Student: A photoelectron band of coupled electronic states is a sum over vibronic levels, and a level need not belong to any one potential surface. How can a single function of time contain the whole band?

Lecturer: Start with the premises. The molecule is in one initial state, its electronic ground state times a normalized vibrational function χ₀(Q), where Q stands for the mass-weighted nuclear coordinates. The energy of that state is our zero. The ion has a finite set of diabatic electronic states, labelled k or l, whose derivative couplings are taken as zero and which couple to no other state. A state of the ion is then a column of nuclear functions, and its Hamiltonian is the matrix

Hₖₗ = −(ħ²/2)∇² δₖₗ + Wₖₗ(Q),

with W Hermitian and independent of time. The off-diagonal elements of W are the vibronic couplings. The scalar product is ⟨a|b⟩ = Σₖ ∫ aₖ* bₖ dQ, and integrals without limits run over the whole range.

Student: You have left out the electron and the light.

Lecturer: We take one outgoing channel and assume that the departed electron does not act on the ion. Let E be the photon energy minus the electron's kinetic energy. Let μₖ(Q) be the dipole matrix element from the neutral molecule to ionic state k plus that electron, taken as independent of the electron's energy across the band. Define the column ψ₀ by its components

ψ₀ₖ(Q) = μₖ(Q) χ₀(Q),

and assume that its norm is finite. Of the interaction with the light we keep the resonant term, which carries the initial state into f exp(−iEt/ħ) ψ₀, with a real constant f proportional to the field amplitude. We work to lowest order in f and define the spectrum P(E) through the ionization rate at long times, R = (2πf²/ħ) P(E).

Student: What, then, is to be proved?

Lecturer: Put ψ(t) = exp(−iHt/ħ) ψ₀ and C(t) = ⟨ψ₀|ψ(t)⟩. The first statement is the autocorrelation formula,

P(E) = (1/2πħ) ∫ exp(iEt/ħ) C(t) dt.   (1)

The second is time doubling. If ψ₀ is real and H is real and symmetric,

C(2t) = ⟨ψ(t)*|ψ(t)⟩ = Σₖ ∫ ψₖ(Q,t)² dQ.   (2)

The third concerns resolution. Call P(E;τ) the result of multiplying C(t) in (1) by exp(−|t|/τ), with τ > 0. Then

P(E;τ) = ∫ L(ε) P(E − ε) dε,   L(ε) = (γ/π)/(ε² + γ²),   γ = ħ/τ.   (3)

The Lorentzian L has unit area and a full width at half maximum of 2ħ/τ in energy, or 2/τ in angular frequency.

Student: Formula (1) needs negative times, and nothing in it looks real.

Lecturer: The propagator is unitary because H is Hermitian. Hence C(−t) = C(t)*, and by the Cauchy–Schwarz inequality |C(t)| ≤ C(0). The negative times supply the complex conjugate of the positive ones, so

P(E;τ) = (1/πħ) Re ∫₀^∞ exp(iEt/ħ − t/τ) C(t) dt.   (4)

Student: Then derive (1) from the levels, since I can count those.

Lecturer: That is the first route. Suppose H has a discrete, complete, orthonormal set of eigenvectors Ψₙ, with energies Eₙ and components Ψₙₖ(Q). In the dipole matrix element from the initial state to level n, the electronic integration gives μₖ for each diabatic component. What remains is

aₙ = Σₖ ∫ Ψₙₖ* μₖ χ₀ dQ = ⟨Ψₙ|ψ₀⟩.

Fermi's golden rule gives R = (2πf²/ħ) Σₙ |aₙ|² δ(E − Eₙ), and therefore

P(E) = Σₙ |aₙ|² δ(E − Eₙ).   (5)

The delta functions are meant under an integral over E, which the continuous kinetic energy of the electron supplies. By completeness the same numbers aₙ are the expansion coefficients of ψ₀, so

ψ(t) = Σₙ aₙ exp(−iEₙt/ħ) Ψₙ,   C(t) = Σₙ |aₙ|² exp(−iEₙt/ħ).   (6)

Now write δ(E − Eₙ) = (1/2πħ) ∫ exp[i(E − Eₙ)t/ħ] dt in (5). The sum under the integral is exp(iEt/ħ) times the C(t) of (6), and that is (1).

Student: Why must I propagate the whole column? I could start on each diabatic state in turn and add the spectra.

Lecturer: You would be squaring each term of aₙ before adding. Written out, C(t) is the double sum over k and l of

Cₖₗ(t) = ∫ (μₖχ₀)* [exp(−iHt/ħ)]ₖₗ μₗχ₀ dQ,

and your recipe drops the terms with k ≠ l. They vanish at t = 0, where the propagator is the unit matrix. Since ∫ P dE = C(0), they add nothing to the area of the band, but they can move intensity between levels. To drop them you need a reason, such as a symmetry.

Student: Now (2). The right side looks like the norm, and the norm is constant.

Lecturer: The bra conjugates ψ(t)* once more, so the integrand is the square ψₖ², with its phase kept. If H is real, the real and imaginary parts of an eigenvector each satisfy the eigenvalue equation. These parts span each eigenspace, and orthogonalizing them with real coefficients gives a real orthonormal basis, degenerate levels included. In that basis

Σₖ ∫ Ψₘₖ Ψₙₖ dQ = δₘₙ

holds without a conjugation. Squaring the expansion (6) then gives

Σₖ ∫ ψₖ(Q,t)² dQ = Σₙ aₙ² exp(−2iEₙt/ħ).

If ψ₀ is real too, every aₙ is real and aₙ² = |aₙ|². The sum is C(2t), which proves (2).

Student: And the Lorentzian?

Lecturer: Insert (6) into (4). Level n contributes |aₙ|² times

(1/πħ) Re ∫₀^∞ exp{−[γ − i(E − Eₙ)]t/ħ} dt = (1/π) Re 1/[γ − i(E − Eₙ)] = L(E − Eₙ).

Thus

P(E;τ) = Σₙ |aₙ|² L(E − Eₙ),   (7)

which is the convolution of (5) with L. The peak of L is 1/(πγ), and L falls to half of that at ε = ±γ. The full width is 2γ = 2ħ/τ, and the first route is complete.

Student: I still object. You quoted the golden rule, you needed discrete levels, which excludes a dissociating ion, and you put in the damping by hand.

Lecturer: The second route uses neither the golden rule nor an eigenvector. We let the light drive the ion's amplitude and count the population. To first order in f the neutral molecule keeps amplitude one and acts as a source. Let every ionic amplitude also be lost at one rate 1/τ, by an irreversible process that removes it from our set of states. The ionic column Φ(t) obeys

iħ ∂Φ/∂t = (H − iħ/τ) Φ + f exp(−iEt/ħ) ψ₀,   Φ(0) = 0.   (8)

The amplitude created between s and s + ds is (f/iħ) exp(−iEs/ħ) ψ₀ ds. It then evolves for a time u = t − s, which turns ψ₀ into exp(−u/τ) ψ(u). Adding the contributions gives

Φ(t) = (f/iħ) exp(−iEt/ħ) ∫₀ᵗ exp(iEu/ħ − u/τ) ψ(u) du.   (9)

Student: That is an amplitude. A rate needs its square, and so two time integrals.

Lecturer: Differentiating the population removes one. With N = ⟨Φ|Φ⟩ we have dN/dt = 2 Re ⟨∂Φ/∂t|Φ⟩. Take ∂Φ/∂t from (8). The term in H drops out, because ⟨Φ|H|Φ⟩ is real and is multiplied by i/ħ. The loss term gives −2N/τ. The source term gives 2 Re of the scalar product of (f/iħ) exp(−iEt/ħ) ψ₀ with (9), in which the two phase factors cancel. Hence

dN/dt = −2N/τ + R(t),

R(t) = (2f²/ħ²) Re ∫₀ᵗ exp(iEu/ħ − u/τ) C(u) du.   (10)

R(t) is the rate at which the light makes ions. The autocorrelation function has appeared as the overlap of the amplitude being created now with the amplitude created a time u earlier.

Switch off the loss and use C(−u) = C(u)*. Then R(t) is f²/ħ² times the integral of exp(iEu/ħ) C(u) from −t to t. Let t grow and divide by 2πf²/ħ: that is (1), again meant under an integral over E. Keep the loss instead, and the long-time limit of (10) is 2πf²/ħ times the expression (4). So P(E;τ) is the spectrum of an ion with this loss.

Student: The real part of an oscillating integral could be negative, and a steady rate of ionization cannot.

Lecturer: In the steady state Φ is proportional to exp(−iEt/ħ), and (8) gives Φ = f exp(−iEt/ħ) (E − H + iγ)⁻¹ ψ₀. Gain balances loss, so R = 2N/τ, and

P(E;τ) = (γ/π) ‖(E − H + iγ)⁻¹ ψ₀‖²,   (11)

where ‖a‖² = ⟨a|a⟩. This cannot be negative.

Student: Your proof of time doubling rested on real eigenvectors. Without them you have nothing to square.

Lecturer: A conservation law replaces them. Fix t and define, for 0 ≤ s ≤ t,

B(s) = Σₖ ∫ ψₖ(Q,t − s) ψₖ(Q,t + s) dQ.

Write v = ψ(t − s) and w = ψ(t + s). The Schrödinger equation gives ∂v/∂s = (i/ħ)Hv and ∂w/∂s = −(i/ħ)Hw, so

dB/ds = (i/ħ) Σₖ ∫ [(Hv)ₖ wₖ − vₖ (Hw)ₖ] dQ.

By Green's identity the kinetic part is a surface term, which is zero for functions that decay fast enough at large Q. After a renaming of indices, the potential part of the integrand is Σₖ Σₗ (Wₗₖ − Wₖₗ) vₖ wₗ, which is zero for symmetric W. Thus B(0) = B(t), or

Σₖ ∫ ψₖ(Q,t)² dQ = Σₖ ∫ ψ₀ₖ(Q) ψₖ(Q,2t) dQ.   (12)

For real ψ₀ the right side is ⟨ψ₀|ψ(2t)⟩ = C(2t), and we have (2) again.

Student: And how do you get a convolution, with no lines to broaden?

Lecturer: From the residue theorem. Consider ∫ L(ε) exp(−iεt/ħ) dε for t > 0. The exponential decays in the lower half of the complex ε plane, so close the contour there, clockwise. It encloses the pole ε = −iγ, with residue (i/2π) exp(−γt/ħ). Multiplying by −2πi gives exp(−t/τ). Since L is even, for either sign of t

∫ L(ε) exp(−iεt/ħ) dε = exp(−|t|/τ).   (13)

Now convolute L with the transform of C and exchange the integrals over ε and t.

Student: You may not exchange them. C(t) need not decay.

Lecturer: Then begin with P(E;τ′), for an auxiliary finite τ′. Because |C(t)| ≤ C(0) and L has unit area, the double integral converges absolutely and Fubini's theorem applies. With (13),

∫ L(ε) P(E − ε;τ′) dε = (1/2πħ) ∫ exp(iEt/ħ − |t|/τ′ − |t|/τ) C(t) dt.

Let τ′ → ∞. On the left, P(E − ε;τ′) tends to P(E − ε) under the integral, and the right side tends to P(E;τ). This is (3), with half maximum at ε = ±γ, and the second route is complete.

Student: I expected a width of ħ divided by the lifetime. Where does your factor 2 come from?

Lecturer: τ is the decay time of the amplitude. By (10) the population decays at the rate 2/τ, so its lifetime is τ/2, and ħ divided by that lifetime is 2ħ/τ.

Student: A propagation stops at some time T. What does doubling gain for the resolution?

Lecturer: By (2), knowing ψ up to T gives C up to 2T. Without damping, cutting (1) off at |t| = 2T replaces each delta function by

(1/2πħ) × [integral of exp(iεt/ħ) from −2T to 2T] = sin(2εT/ħ)/(πε),

where ε is the distance from the line. The first zero lies at ε = πħ/(2T), half as far out as for a cut at T. This function has negative lobes. With damping, |C(t)| ≤ C(0) bounds the omitted tail of (4), so at every energy the error ΔP of the cut obeys

|ΔP| ≤ [C(0) τ/(πħ)] exp(−2T/τ).   (14)

The bracket is the height of a single Lorentzian carrying the whole area of the band. Demand that the bound be at most a fraction η of that height, with 0 < η < 1. Then τ ≤ 2T/ln(1/η), and the full width Γ = 2ħ/τ satisfies

Γ ≥ (ħ/T) ln(1/η).   (15)

Without doubling, T/2 stands in place of T. Doubling therefore halves the smallest width for which this bound meets the demand.

Student: Show me a band in which the states really are coupled.

Lecturer: Take a model process-gas molecule with a threefold axis, ionized to a doubly degenerate state that couples linearly to a degenerate vibration. The vibration has frequency ω in both molecule and ion, and dimensionless coordinates x and y. Let χ₀ be its ground state, and measure E from the vertical ionization energy. The model is

H = ħω [ν + κ(xσ₃ + yσ₁)].

Here ν counts the vibrational quanta, κ is the coupling strength, and σ₁, σ₂, σ₃ are the Pauli matrices on the two diabatic states, with σ₃ diagonal. Take μ₁ and μ₂ constant and scale them so that C(0) = |μ₁|² + |μ₂|² = 1.

The operation σ₃ combined with y → −y commutes with H. The columns (χ₀, 0) and (0, χ₀) are even and odd under it, so the cross terms C₁₂ and C₂₁ vanish. The operation σ₂ combined with (x, y) → (−x, −y) also commutes with H and turns the first column into i times the second. Both columns therefore have the same autocorrelation function, and C(t) is the same for every choice of μ₁ and μ₂.

Student: Then I choose the columns u₊ = (1, i)/√2 and u₋ = (1, −i)/√2, and start from u₊χ₀. The coupling turns u₊ into (x + iy)u₋ and u₋ into (x − iy)u₊.

Lecturer: Use oscillator states |p,q⟩ with p and q quanta in the two senses of rotation. In terms of their lowering operators b₊ and b₋, x + iy = b₊† + b₋. Your starting vector then couples to a single chain, with u₊|m,m⟩ as member j = 2m and u₋|m+1,m⟩ as member j = 2m + 1, for m = 0, 1, 2, and so on. The nonzero matrix elements are

H(j,j) = jħω,   H(j,j+1) = H(j+1,j) = κħω √(⌊j/2⌋ + 1),

where ⌊j/2⌋ is the integer part. In this basis H is real and symmetric and ψ₀ is the first unit vector, so (2) holds with a sum over the squared chain coefficients.

Assume ħω = 100 meV, κ = 1.2 and τ = 40 fs, so that all the following numbers are the model's, and keep 12 members of the chain. The four lowest lines are

E₀ = -104.2 meV, weight 0.488
E₁ = 18.7 meV, weight 0.250
E₂ = 136.7 meV, weight 0.163
E₃ = 225.1 meV, weight 0.085

where the weight is |aₙ|². Keeping 24 members moves each of these energies by less than 0.1 meV. The damping gives every line a full width of 32.9 meV.

Student: Do the two routes give the same numbers?

Lecturer: Propagate to T = 100 fs. The sum of the squared coefficients has real part 0.6207 and imaginary part 0.4255. The level sum (6) at 2T has real part 0.6207 and imaginary part 0.4255.

At E = E₀ the Lorentzian sum (7) gives 9.543 eV⁻¹, and the steady state (11) gives 9.543 eV⁻¹. The time integral (4), cut at 2T, gives 9.476 eV⁻¹, which differs from them by less than the bound (14), 0.130 eV⁻¹. For η = 0.01, (15) allows a width down to 30.3 meV with doubling, against 60.6 meV without.

The energy E runs across the band in this plot of P(E;τ), with ħω = 100 meV, κ = 1.2 and τ = 40 fs held fixed and the propagation stopped at T = 100 fs. With doubling, the time integral (4) is cut at 2T and can hardly be told from the Lorentzian sum (7), whose four main peaks are the four lowest lines. Cut at T, it falls short of the peak at E₀ and ripples between the lines and in the wings.

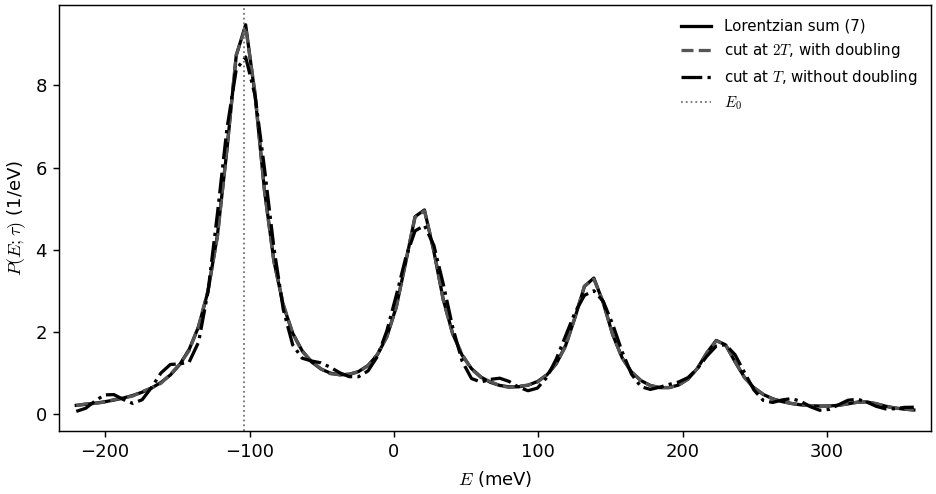

Student: Then separate the assumptions. What do the routes share?

Lecturer: Both take one initial state, a closed set of diabatic states, a Hamiltonian independent of time, an electron that leaves the ion alone, dipole elements independent of its energy, and lowest order in the resonant coupling. Both take H Hermitian for (1) and (3), and neither needs anything to be real for those two formulas. Both use a single τ for the whole band.

Student: What does the first route add?

Lecturer: It takes the golden rule as given and assumes a complete, discrete set of eigenvectors. For (2) it needs that set to be real, which it obtains from a real symmetric H, and it needs a real ψ₀. Its damping is a weight applied to C(t), so τ may be chosen freely and implies no decay of the ion.

Student: And the second?

Lecturer: It assumes a source that is switched on at t = 0 and is not depleted while the steady rate builds up. It makes no assumption about the levels, so it covers a continuous spectrum too. Its damping is a loss term proportional to the unit matrix, which is why exp(−u/τ) could be taken out of the propagator in (9). For (2) it needs vanishing surface terms, a symmetric W and a real ψ₀. The proof of (12) did not use a real W, so doubling also holds for a complex symmetric W, such as one with an absorbing imaginary potential on its diagonal.

Student: Could I drop the conditions on (2) altogether, for a Hermitian H and any ψ₀?

Lecturer: Neither can be dropped. Take your own vector u₊χ₀, written in the original diabatic components. By (12) and the two symmetries, Σₖ ∫ ψₖ² dQ equals (μ₁² + μ₂²) C(2t). For your choice μ₁² + μ₂² = 0, so the integral vanishes at all times, although C(0) = 1. The same vector obeyed (2) in the chain basis, so the conditions refer to the basis in which the components are squared.

For the other condition take two levels with the Hermitian but antisymmetric H = ħΩσ₂, where Ω is a real frequency, and the real vector ψ₀ = (1, 0). Then ψ(t) = (cos Ωt, sin Ωt). Its squared components add up to 1, whereas C(2t) = cos 2Ωt. In both examples (2) fails, while (1) and (3) hold because H is Hermitian.